\section{Average interpolation error between equally spaced scan sites}

A scan reads a film property at discrete sites, and the profile between the sites must be inferred. For an exponential covariance, the error variance of the best linear inference, averaged over a gap, is a Langevin function of the ratio of site spacing to correlation length. The derivation finds the best weights, the local error variance and its average, in that order.

\subsection{Premises and conventions}

Let $Z(x)$ be the deviation of the property from its known mean profile along a straight line with coordinate $x$. The premises are as follows.
\begin{enumerate}
\item The deviation has zero mean, $\mathrm{E}[Z(x)]=0$, and the covariance
\begin{equation}
\mathrm{E}[Z(x)Z(x')]=\sigma^2 e^{-|x-x'|/\ell},\qquad \sigma>0,\quad \ell>0 .
\label{eq:cov}
\end{equation}
\item The sites are $x_j=jL$ with $j=0,1,\dots,N$, where $N\ge 1$ and $L>0$.
\item The readings are free of noise: the reading at site $j$ is $Z_j=Z(x_j)$.
\item The parameters $\sigma$ and $\ell$ are known.
\end{enumerate}
No Gaussian distribution is assumed, since the derivation uses first and second moments alone.

A linear interpolator has the form $\hat Z(x)=\sum_j w_j(x)Z_j$. It is called best at $x$ if its weights minimise the mean squared error $\mathrm{E}[(Z(x)-\hat Z(x))^2]$. Because the mean of $Z$ is zero, the error has zero mean for every choice of weights, and its mean squared value is its variance. The weights therefore need not add up to one.

Consider a point in the gap between sites $k$ and $k+1$, at $x=x_k+t$ with $0\le t\le L$. The scaled lengths
\begin{equation}
p=\frac{t}{\ell},\qquad q=\frac{L-t}{\ell},\qquad u=\frac{L}{\ell}=p+q
\label{eq:scaled}
\end{equation}
are the distances to the left and right neighbours and the spacing, all in units of the correlation length.

\subsection{A sufficient condition for the best weights}

Suppose that weights $w_j$ have been found for which the error $e=Z(x)-\sum_j w_jZ_j$ is uncorrelated with every reading,
\begin{equation}
\mathrm{E}[e\,Z_j]=0,\qquad j=0,\dots,N .
\label{eq:orth}
\end{equation}
Any other weights $v_j$ give the error $e+D$ with $D=\sum_j(w_j-v_j)Z_j$. Its mean square is
\begin{equation}
\mathrm{E}[(e+D)^2]=\mathrm{E}[e^2]+2\,\mathrm{E}[eD]+\mathrm{E}[D^2]
=\mathrm{E}[e^2]+\mathrm{E}[D^2]\ \ge\ \mathrm{E}[e^2].
\label{eq:opt}
\end{equation}
The cross term vanishes because $D$ is a linear combination of readings, each of which is uncorrelated with $e$. Weights that satisfy \eqref{eq:orth} are therefore best, and it suffices to exhibit one such set.

\subsection{Weights of the two neighbours}

Try an interpolator that uses the two neighbouring sites,
\begin{equation}
\hat Z(x)=a\,Z_k+b\,Z_{k+1}.
\end{equation}
Condition \eqref{eq:orth} for $j=k$ and $j=k+1$, divided by $\sigma^2$, reads
\begin{equation}
a+b\,e^{-u}=e^{-p},\qquad a\,e^{-u}+b=e^{-q}.
\label{eq:two}
\end{equation}
Multiply the second equation by $e^{-u}$ and subtract it from the first. This eliminates $b$:
\begin{equation}
a=\frac{e^{-p}-e^{-u-q}}{1-e^{-2u}}
=\frac{e^{u-p}-e^{-q}}{e^{u}-e^{-u}}
=\frac{e^{q}-e^{-q}}{e^{u}-e^{-u}} .
\end{equation}
The second form follows on multiplying numerator and denominator by $e^{u}$, and the third from $u-p=q$. Exchanging the roles of the two sites gives $b$. Hence
\begin{equation}
a=\frac{\sinh q}{\sinh u},\qquad b=\frac{\sinh p}{\sinh u}.
\label{eq:weights}
\end{equation}

It remains to check \eqref{eq:orth} for the other sites. Let site $j<k$ lie at the distance $m\ell$ to the left of site $k$. Its covariance with $\hat Z(x)$ is
\begin{equation}
\sigma^2\left(a\,e^{-m}+b\,e^{-m-u}\right)=\sigma^2e^{-m}\left(a+b\,e^{-u}\right)=\sigma^2e^{-m-p},
\end{equation}
where the last step uses the first equation of \eqref{eq:two}. This equals its covariance with $Z(x)$, because its distance from $x$ is $(m+p)\ell$. For a site at the distance $m\ell$ to the right of site $k+1$, the second equation of \eqref{eq:two} gives in the same way
\begin{equation}
\sigma^2e^{-m}\left(a\,e^{-u}+b\right)=\sigma^2e^{-m-q},
\end{equation}
which is again the covariance with $Z(x)$. Thus \eqref{eq:orth} holds for all sites. The weights \eqref{eq:weights}, with zero weight on every other site, are best among all linear combinations of the $N+1$ readings. The factorisation $e^{-(m+p)}=e^{-m}e^{-p}$ of the exponential covariance is what makes the distant readings redundant.

The sum of the weights follows from the sum formula for $\sinh p+\sinh q$ and the double-argument formula for $\sinh u$:
\begin{equation}
a+b=\frac{2\sinh(u/2)\cosh\!\big((p-q)/2\big)}{2\sinh(u/2)\cosh(u/2)}
=\frac{\cosh\!\big((p-q)/2\big)}{\cosh(u/2)} .
\label{eq:sum}
\end{equation}
Inside the gap $|p-q|<u$, so the sum is less than one. If both neighbours read the same deviation, the best inference between them is pulled towards the known mean profile.

\subsection{Error variance at a point of the gap}

By \eqref{eq:orth} the error is uncorrelated with $\hat Z(x)$. The variance $V(t)$ of the error is therefore
\begin{equation}
V(t)=\mathrm{E}[e^2]=\mathrm{E}[e\,Z(x)]
=\sigma^2\left(1-a\,e^{-p}-b\,e^{-q}\right).
\end{equation}
Insert the weights and write $e^{-p}=\cosh p-\sinh p$ and $e^{-q}=\cosh q-\sinh q$:
\begin{equation}
\frac{V(t)}{\sigma^2}=\frac{\sinh u-\sinh q\cosh p-\sinh p\cosh q+2\sinh p\sinh q}{\sinh u}.
\end{equation}
The addition theorem $\sinh u=\sinh p\cosh q+\cosh p\sinh q$ cancels the first three terms of the numerator, which leaves
\begin{equation}
V(t)=2\sigma^2\,\frac{\sinh p\,\sinh q}{\sinh u}.
\label{eq:local}
\end{equation}
The variance vanishes at both sites, as it must for readings without noise. The identity $2\sinh p\sinh q=\cosh(p+q)-\cosh(p-q)$, with $p-q=2p-u$, gives the form suited to integration,
\begin{equation}
V(t)=\sigma^2\,\frac{\cosh u-\cosh(2p-u)}{\sinh u}.
\label{eq:local2}
\end{equation}
Since $\cosh(2p-u)$ has its minimum, one, at $p=u/2$, the variance is largest at the midpoint of the gap. There
\begin{equation}
V(L/2)=\sigma^2\,\frac{\cosh u-1}{\sinh u}
=\sigma^2\,\frac{2\sinh^2(u/2)}{2\sinh(u/2)\cosh(u/2)}
=\sigma^2\tanh\frac{L}{2\ell}.
\label{eq:mid}
\end{equation}

\subsection{Average over the gap}

The average error variance is defined as
\begin{equation}
\overline V=\frac1L\int_0^L V(t)\,dt=\frac1u\int_0^u V\,dp ,
\end{equation}
where $t=p\ell$ was substituted. The first term of \eqref{eq:local2} does not depend on $p$. The second requires
\begin{equation}
\int_0^u\cosh(2p-u)\,dp=\left[\tfrac12\sinh(2p-u)\right]_0^u=\sinh u .
\end{equation}
Therefore
\begin{equation}
\overline V=\frac{\sigma^2}{u}\,\frac{u\cosh u-\sinh u}{\sinh u},
\end{equation}
that is,
\begin{equation}
\boxed{\;\overline V=\sigma^2\left[\coth\frac{L}{\ell}-\frac{\ell}{L}\right]=\sigma^2\Lambda(L/\ell),\qquad \Lambda(u)=\coth u-\frac1u .\;}
\label{eq:langevin}
\end{equation}
Here $\Lambda$ is the Langevin function. The result does not depend on $k$, so every gap has the same average, and $\overline V$ is also the average over the whole scan from the first site to the last.

\subsection{Dense and sparse sites}

For dense sites, compare $\Lambda(u)$ with $u/3$. Bringing the difference to a common denominator gives
\begin{equation}
\frac u3-\Lambda(u)=\frac{g(u)}{u\sinh u},\qquad
g(u)=\left(\frac{u^2}{3}+1\right)\sinh u-u\cosh u .
\label{eq:g}
\end{equation}
In the power series of $g$, the coefficient of $u^{2n+1}$ for $n\ge1$ is
\begin{equation}
\frac{1}{3(2n-1)!}+\frac{1}{(2n+1)!}-\frac{1}{(2n)!}
=\frac{\tfrac13\,2n(2n+1)+1-(2n+1)}{(2n+1)!}
=\frac{4n(n-1)}{3(2n+1)!},
\label{eq:coef}
\end{equation}
and the coefficient of $u$ is $1-1=0$. The coefficients vanish for $n=0$ and $n=1$ and are positive from $n=2$ on, where the first is $1/45$. Two consequences follow. First, $g(u)>0$ for $u>0$, so that
\begin{equation}
\overline V<\frac{\sigma^2L}{3\ell}\qquad\text{for every } L>0 .
\label{eq:bound}
\end{equation}
Second, since $u\sinh u=u^2+O(u^4)$,
\begin{equation}
\Lambda(u)=\frac u3-\frac{u^3}{45}+O(u^5),\qquad
\overline V\to\frac{\sigma^2L}{3\ell}\quad\text{as } L/\ell\to0 ,
\label{eq:dense}
\end{equation}
where the arrow means that the ratio of the two sides tends to one. In the same limit the midpoint value \eqref{eq:mid} behaves as $\sigma^2L/(2\ell)$, and the average tends to two thirds of the midpoint value.

For sparse sites, use $\coth u=1+2/(e^{2u}-1)$:
\begin{equation}
\overline V=\sigma^2\left[1-\frac{\ell}{L}+\frac{2}{e^{2L/\ell}-1}\right].
\end{equation}
As $L/\ell\to\infty$ the last term decays exponentially, and $\overline V$ approaches $\sigma^2$, the variance without any reading. The term $\ell/L$ has a direct meaning. A single reading at scaled distance $p$ has the best weight $e^{-p}$ and lowers the variance by $\sigma^2e^{-2p}$. The integral of $e^{-2p}$ from zero to infinity is $1/2$, and the two ends of a gap together contribute one correlation length out of the length $L$.

The average error variance starts along the dense-site line, then bends away below it and climbs slowly towards the variance without any reading. The figure plots $\overline V/\sigma^2$ against $L/\ell$, the only parameter on which this ratio depends, together with the dense-site expression $L/(3\ell)$.

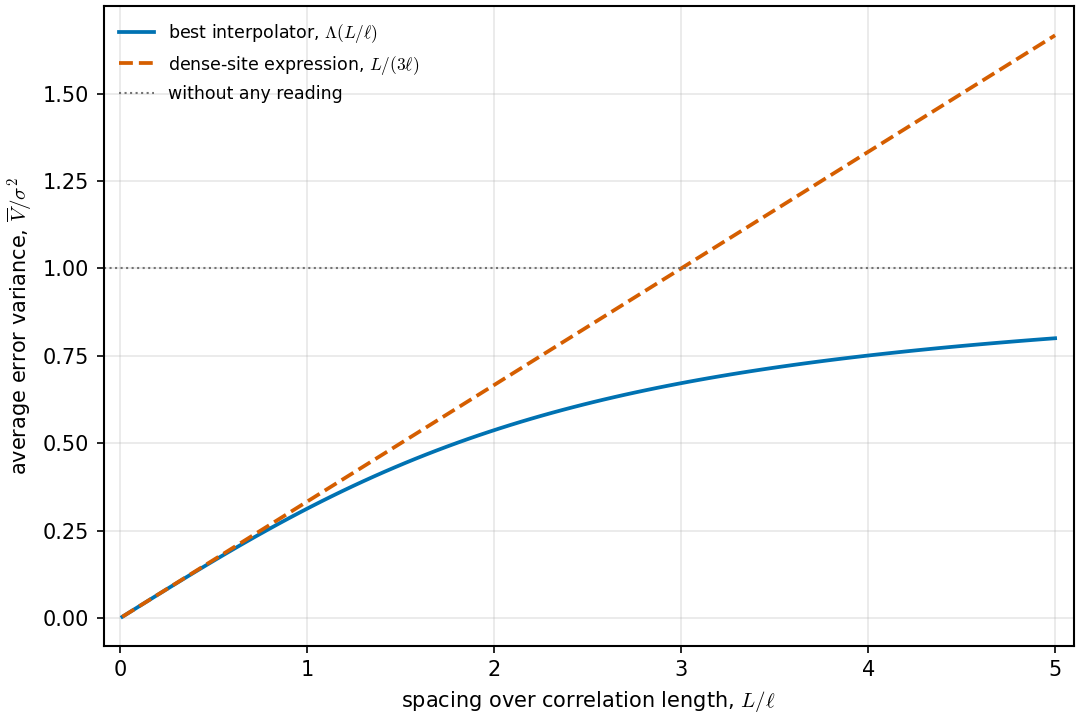

\subsection{Choice of spacing}

The derivative
\begin{equation}
\Lambda'(u)=\frac1{u^2}-\frac1{\sinh^2u}
\end{equation}
is positive for $u>0$, because $\sinh u>u$. The average variance thus increases strictly with the spacing. If $\overline V$ is to stay below $\varepsilon^2$, the bound \eqref{eq:bound} supplies an explicit sufficient spacing,
\begin{equation}
L\le\frac{3\ell\varepsilon^2}{\sigma^2}.
\label{eq:rule}
\end{equation}

\subsection{Cost of joining the readings by straight lines}

Straight-line interpolation uses the weights $1-\tau$ and $\tau$ with $\tau=t/L$, which require no knowledge of $\ell$. For arbitrary weights $a$ and $b$ on the two neighbours, expanding the square gives the error variance
\begin{equation}
\sigma^2\left(1+a^2+b^2+2ab\,e^{-u}-2a\,e^{-p}-2b\,e^{-q}\right).
\end{equation}
Set $a=1-\tau$, $b=\tau$, $p=u\tau$, $q=u(1-\tau)$ and average over $0\le\tau\le1$. The squares contribute $2/3$ and the product $2ab$ averages to $1/3$. The last two terms have equal averages, by the exchange $\tau\to1-\tau$, and integration by parts gives
\begin{equation}
\int_0^1(1-\tau)e^{-u\tau}\,d\tau=\frac1u-\frac{1-e^{-u}}{u^2}.
\end{equation}
The average variance of the straight-line error is therefore
\begin{equation}
\overline V_{\rm s}=\sigma^2\left[\frac53+\frac{e^{-u}}3-\frac4u+\frac{4(1-e^{-u})}{u^2}\right].
\label{eq:straight}
\end{equation}
To expand it for small $u$, insert
\begin{align}
\frac{e^{-u}}{3}&=\frac13-\frac u3+\frac{u^2}{6}-\frac{u^3}{18}+\frac{u^4}{72}+O(u^5),\\
\frac{4(1-e^{-u})}{u^2}&=\frac4u-2+\frac{2u}{3}-\frac{u^2}{6}+\frac{u^3}{30}-\frac{u^4}{180}+O(u^5).
\end{align}
The terms in $1/u$, the constants and the terms in $u^2$ cancel, and
\begin{equation}
\frac{\overline V_{\rm s}}{\sigma^2}=\frac u3-\frac{u^3}{45}+\frac{u^4}{120}+O(u^5).
\end{equation}
Comparison with \eqref{eq:dense} gives $\overline V_{\rm s}-\overline V=\sigma^2u^4/120+O(u^5)$. The two interpolators share the terms in $u$ and $u^3$, and the straight line first loses at fourth order.

\subsection{Illustration: edge scan of photoresist thickness}

Consider a model resist film scanned along a straight radial segment near the wafer edge, with six sites at a pitch of $L=$ 1 mm. Let $Z$ be the thickness minus its known mean profile, and let the premises above hold on the segment. The standard deviation $\sigma=$ 4 nm and the correlation length $\ell=$ 5 mm are assumed parameters, so the results are those of the model.

The scaled spacing is $u=$ 0.200. Equation \eqref{eq:langevin} gives $\overline V=$ 1.064 nm$^2$, and the root of this average variance is 1.03 nm. The dense-site expression $\sigma^2L/(3\ell)$ gives 1.067 nm$^2$, which lies above $\overline V$ in accordance with \eqref{eq:bound}. At the midpoint of a gap, \eqref{eq:mid} gives a standard deviation of 1.26 nm, and each neighbour has the weight 0.4975. Joining the readings by straight lines raises the average variance by 0.0181 percent.

Suppose that the root of the average variance must stay below 0.8 nm. Rule \eqref{eq:rule} then shows that a pitch of 0.600 mm suffices for this model film.